# GL2 and the adiabatic connection: a wrong slope and its repair

## Premises and notation

The equations are nonrelativistic and in Hartree atomic units, and wave functions are real. For a fixed $N$-electron density $n$, let $\Psi_\lambda$ minimise $\langle\hat T+\lambda\hat V_{ee}\rangle$ among normalised antisymmetric wave functions with that density. Here $\hat T$ is the kinetic energy and $\hat V_{ee}$ the electron repulsion. The coupling $\lambda$ runs from 0, where $\Psi_0=\Phi$ is the Kohn–Sham determinant, to the physical value 1.

We assume that $\Psi_\lambda$ is the nondegenerate ground state of

$$\hat H_\lambda=\hat T+\lambda\hat V_{ee}+\sum_i v_\lambda(\mathbf r_i),$$

that $\hat H_0$ has a gap above $\Phi$, and that $\Psi_\lambda$ and the local potential $v_\lambda$ are smooth in $\lambda$.

Write $\langle\cdot\rangle_\lambda$ for an expectation value in $\Psi_\lambda$ and $U$ for the Hartree energy. The adiabatic-connection integrand is $W(\lambda)=\langle\hat V_{ee}\rangle_\lambda-U$, and $W(0)=E_x$ is the exchange energy. The kinetic correlation energy is $T_c^\lambda=\langle\hat T\rangle_\lambda-\langle\hat T\rangle_0$, and the correlation energy is

$$E_c^\lambda=T_c^\lambda+\lambda\,[W(\lambda)-E_x].\tag{1}$$

Symbols without the superscript $\lambda$ refer to $\lambda=1$. Equation (1) is the minimum of $\langle\hat T+\lambda\hat V_{ee}\rangle$ minus its value in the trial function $\Phi$, so $E_c^\lambda\le0$. The Hellmann–Feynman theorem at fixed density gives

$$E_c^\lambda=\int_0^\lambda[W(\lambda')-E_x]\,d\lambda'.\tag{2}$$

Uniform scaling, $n_\gamma(\mathbf r)=\gamma^3n(\gamma\mathbf r)$, multiplies kinetic energies by $\gamma^2$ and repulsion energies by $\gamma$. Minimising $\langle\hat T+\hat V_{ee}\rangle$ at $n_\gamma$ is therefore the same problem as minimising $\gamma^2\langle\hat T+\hat V_{ee}/\gamma\rangle$ at $n$. Hence

$$E_c[n_\gamma]=\gamma^2E_c^{1/\gamma}[n],\qquad T_c[n_\gamma]=\gamma^2T_c^{1/\gamma}[n].\tag{3}$$

With $\gamma=1/\lambda$, the first relation reads $E_c^\lambda[n]=\lambda^2E_c[n_{1/\lambda}]$.

The second-order Görling–Levy (GL2) energy is the leading coefficient of the following expansion, which is derived below:

$$E_c^\lambda=\lambda^2E_c^{\rm GL2}+O(\lambda^3).\tag{4}$$

## The wrong attempt

**This attempt is wrong, as are its three results (W1) to (W3).**

The repulsion enters the Hamiltonian multiplied by $\lambda$. The attempt therefore reads $E_c^\lambda$ as $\lambda$ times the correlation part of the repulsion, and divides (4) by $\lambda$:

$$W(\lambda)-E_x=\frac{E_c^\lambda}{\lambda}=\lambda E_c^{\rm GL2}+O(\lambda^2).\qquad\text{(wrong)}\tag{W1}$$

If $W$ is a straight line, integration from 0 to 1 gives

$$E_c=\tfrac12E_c^{\rm GL2}.\qquad\text{(wrong)}\tag{W2}$$

If $W$ is convex, it lies on or above its initial tangent. Together with $E_c\le0$, this gives

$$|E_c|\le\tfrac12|E_c^{\rm GL2}|.\qquad\text{(wrong)}\tag{W3}$$

## The symptom

Take the high-density limit in two ways. Inserting (4) into (3) gives

$$E_c[n_\gamma]=E_c^{\rm GL2}[n]+O(1/\gamma).$$

Inserting (W1) into (2) gives $E_c^\lambda=\tfrac12\lambda^2E_c^{\rm GL2}+O(\lambda^3)$, and then (3) gives

$$E_c[n_\gamma]=\tfrac12E_c^{\rm GL2}[n]+O(1/\gamma).\qquad\text{(wrong)}$$

One quantity now has two different limits, unless $E_c^{\rm GL2}=0$. Neither route used linearity or convexity, so the fault lies before (W2).

## The faulty line

The fault is the first equality of (W1). Comparison with (1) shows that it sets $T_c^\lambda=0$. According to (2), the integrand is the **derivative** of the correlation energy:

$$W(\lambda)-E_x=\frac{dE_c^\lambda}{d\lambda}.$$

Dividing $\lambda^2$ by $\lambda$ gives $\lambda$, whereas differentiating it gives $2\lambda$. That is the lost factor.

## The mended derivation

Expand the potential as $v_\lambda=v_0-\lambda u+O(\lambda^2)$, where $u$ keeps the density fixed to first order, and put $\hat u=\sum_iu(\mathbf r_i)$. Let $\Phi_k$ be the excited states of $\hat H_0$, with excitation energies $\Delta_k>0$; sums over $k$ include the continuum. First-order perturbation theory gives

$$\Psi_\lambda=\Phi-\lambda\sum_k\frac{M_k}{\Delta_k}\Phi_k+O(\lambda^2),\qquad M_k=\langle\Phi_k|\hat V_{ee}-\hat u|\Phi\rangle.$$

Because the density is fixed, the expectation value of a given local potential does not depend on $\lambda$. The change in $\langle\hat V_{ee}\rangle_\lambda$ thus equals the change in $\langle\hat V_{ee}-\hat u\rangle_\lambda$. The bra and the ket each contribute one first-order term:

$$W(\lambda)-E_x=-2\lambda\sum_k\frac{M_k^2}{\Delta_k}+O(\lambda^2).$$

For the same reason, the change in kinetic energy equals the change in $\langle\hat H_0\rangle_\lambda$:

$$T_c^\lambda=\lambda^2\sum_k\frac{M_k^2}{\Delta_k}+O(\lambda^3).$$

In (1), the kinetic cost cancels half of the gain in repulsion energy at order $\lambda^2$. This proves (4), with

$$E_c^{\rm GL2}=-\sum_k\frac{M_k^2}{\Delta_k}\le0.\tag{5}$$

Four results follow.

**Initial slope.** Substituting (5) into the expansion of $W$ gives

$$\boxed{W(\lambda)=E_x+2\lambda E_c^{\rm GL2}+O(\lambda^2).}\tag{6}$$

**High-density limit.** By (3), as $\gamma\to\infty$,

$$E_c[n_\gamma]\to E_c^{\rm GL2}[n],\qquad T_c[n_\gamma]\to-E_c^{\rm GL2}[n].$$

Thus $T_c\to-E_c$. Integrating (6) returns (4), so the two routes to the limit now agree.

**Linear integrand.** If $W$ is linear on $0\le\lambda\le1$, the premise of the XYG3 double hybrid, then

$$E_c=\int_0^1 2\lambda E_c^{\rm GL2}\,d\lambda=E_c^{\rm GL2}.\tag{7}$$

**Convex integrand.** If $W$ is convex on that interval, then $W-E_x\ge2\lambda E_c^{\rm GL2}$. Integration gives $E_c^{\rm GL2}\le E_c\le0$, so

$$|E_c|\le|E_c^{\rm GL2}|.\tag{8}$$

## Size of the error in a model of Be-like ions

### The model

For a four-electron ion of nuclear charge $Z$, keep two ${}^1S$ configurations: $\Phi=1s^22s^2$ and $\Phi_1=1s^22p^2$. They differ in two orbitals, so no one-electron operator couples them. As an idealisation, assign both the same density. Every mixture then has that density too, and the minimisation becomes a matrix eigenvalue problem.

After subtraction of its expectation value in $\Phi$, the operator $\hat T+\lambda\hat V_{ee}$ is

$$\begin{pmatrix}0&\lambda K\\ \lambda K&\Delta+\lambda D\end{pmatrix}.$$

Here $\Delta$ is the Kohn–Sham energy of the double excitation, $K$ the Coulomb coupling and $D$ the extra repulsion in $\Phi_1$. The lower eigenvalue is

$$E_c^\lambda=\tfrac12(\Delta+\lambda D-S),\qquad S=\sqrt{(\Delta+\lambda D)^2+4\lambda^2K^2}.$$

Expansion and differentiation give

$$E_c^{\rm GL2}=-\frac{K^2}{\Delta},\qquad \frac{dW}{d\lambda}=-\frac{2\Delta^2K^2}{S^3}.$$

At $\lambda=0$ we have $S=\Delta$, so the slope is $2E_c^{\rm GL2}$, as (6) requires. For positive $\Delta$ and $D$, $S$ grows with $\lambda$ and the slope rises towards zero. The model's $W$ is therefore convex.

Hydrogenic $2s$ and $2p$ levels are degenerate, so their splitting has no term of order $Z^2$. Coulomb integrals between orbitals of size $1/Z$ are proportional to $Z$. We accordingly take $\Delta=aZ$, $K=bZ$ and $D=dZ$, with the assumed values $a$ = 0.14, $b$ = 0.05 and $d$ = 0.07 hartree. All numbers below belong to this model.

Both $E_c$ and $E_c^{\rm GL2}=-b^2Z/a$ are then proportional to $Z$. This growth comes from the near-degeneracy: a gap proportional to $Z^2$ would make $K^2/\Delta$ independent of $Z$.

### The error at the physical density

| Ion modelled | $Z$ | Model $E_c$ (eV) | Linear estimate (7) (eV) | Wrong estimate (W2) (eV) |
|---|---|---|---|---|
| B⁺ | 5 | −1.54 | −2.43 | −1.21 |
| O⁴⁺ | 8 | −2.46 | −3.89 | −1.94 |
| Si¹⁰⁺ | 14 | −4.30 | −6.80 | −3.40 |

The slip raises the linear estimate by $b^2Z/(2a)$, which is 0.243 eV per unit of nuclear charge. This amounts to 1.21 eV for B⁺ and 3.40 eV for Si¹⁰⁺.

At every $Z$, the model's $|E_c|$ is 0.633 times $|E_c^{\rm GL2}|$, which satisfies (8). It exceeds the false bound (W3) by 27%, although $W$ is convex.

The wrong estimate nevertheless lies closer to the model's $E_c$ than (7) does, because two errors partly cancel. For B⁺, ignoring the curvature of $W$ puts the estimate 0.893 eV too low. The slip then moves it up, leaving it 0.322 eV too high.

How can a line with the wrong slope give the better energy? The plot shows the model's $W(\lambda)-E_x$ for B⁺ ($Z$ = 5) with the tangent (6) and the wrong line (W1); by (2), the area between each curve and zero is the magnitude of the corresponding correlation energy. The model starts along the tangent, twice as steeply as the wrong line, but then bends upwards and almost meets that line at $\lambda=1$, so the tangent encloses too much area and the wrong line, by a smaller margin, too little.

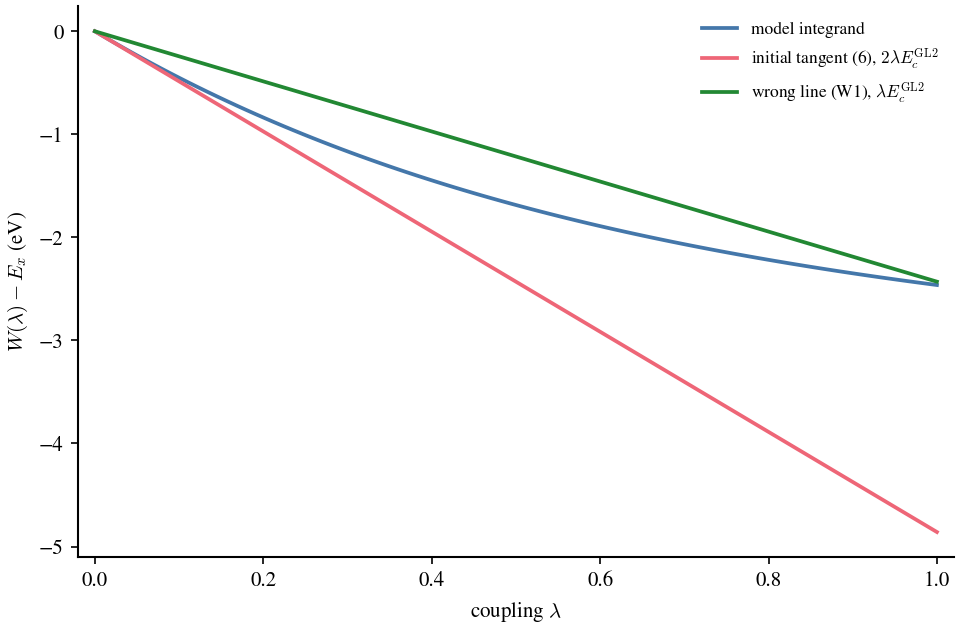

### The error at high density

Uniform scaling separates the two errors. Since both configurations have the same density, $\Delta$ is a difference of kinetic energies and scales as $\gamma^2$, while $K$ and $D$ scale as $\gamma$. Unlike an increase of $Z$, this leaves $E_c^{\rm GL2}$ unchanged.

| $\gamma$ | $E_c[n_\gamma]/E_c^{\rm GL2}$ | $-T_c[n_\gamma]/E_c[n_\gamma]$ |
|---|---|---|
| 1 | 0.633 | 0.602 |
| 10 | 0.951 | 0.950 |
| 100 | 0.995 | 0.995 |

Both ratios tend to 1. The error of the linear estimate (7) therefore vanishes as $\gamma\to\infty$, while the wrong estimate (W2) misses half of the correlation energy in that limit.